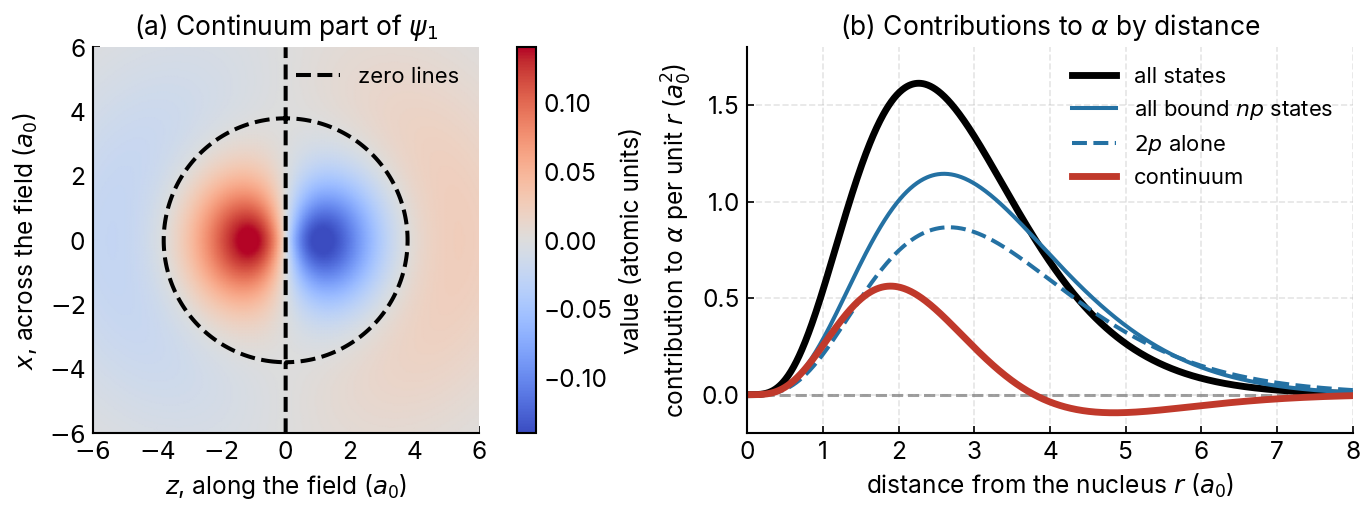

A weak static field along $+z$ distorts a ground-state hydrogen atom (exact non-relativistic theory, fixed nucleus). Here $\psi_1$ is the change in the wavefunction per unit field, and the area under each curve in (b) is a contribution to the polarisability $\alpha$.

**1. Unbound states extend to infinity. How far out does their combined contribution matter?**

Only a few bohr. In (a), the strong colours lie inside the dashed circle; outside it the colours are faint and have changed sides. The red curve in (b) crosses zero at the same radius and has almost vanished by $r=8\,a_0$. The unbound waves interfere to form a localised distortion, so their presence doesn't mean that the atom is ionised.

**2. How large is the continuum's share of $\alpha$?**

Treat the two red lobes as triangles. The inner one is about $0.56\,a_0^2$ high; with its base read off the axis, its area is about $1.1\,a_0^3$. The outer one, about $0.09\,a_0^2$ deep and followed to $8\,a_0$, takes back about $0.2\,a_0^3$. The net is roughly $0.9\,a_0^3$, close to the exact $0.84\,a_0^3$. Against the full $\alpha=4.5\,a_0^3$, the exact share is 19%: too large to neglect, though the bound states dominate.

**3. If the continuum is left out, is the distortion also wrong by about 19% everywhere?**

No, the local error can be much larger. At $r=2\,a_0$, compare red with black: more than a third of the contribution is missing. At $r=5\,a_0$, compare solid blue with black: the bound states now give about a third too much. These errors have opposite signs and partly cancel in $\alpha$. An integrated property can therefore look better than the distortion from which it is calculated.

**4. Can higher bound states repair the excess that $2p$ alone leaves at $r=5\,a_0$?**

They make it worse. There the dashed blue curve is already above the black one, and the solid blue curve, which includes every bound $np$ state, is higher still.

The reason lies in the nodes. Each bound state contributes positively from the nucleus out to its first radial node. The $2p$ state has none, $3p$ has its node at $6\,a_0$, and for higher $n$ the first node moves inwards only to a limit near $5.1\,a_0$, that of the zero-energy wave. Inside that limit, bound states can only add. Positive-energy waves oscillate faster and can turn over sooner, as the red curve does.

So the higher bound states are useful for the total, raising it from $2.96$ to $3.66\,a_0^3$, but between the black–dashed crossing and about $5.1\,a_0$ they increase the local error. Only the continuum can remove the excess there.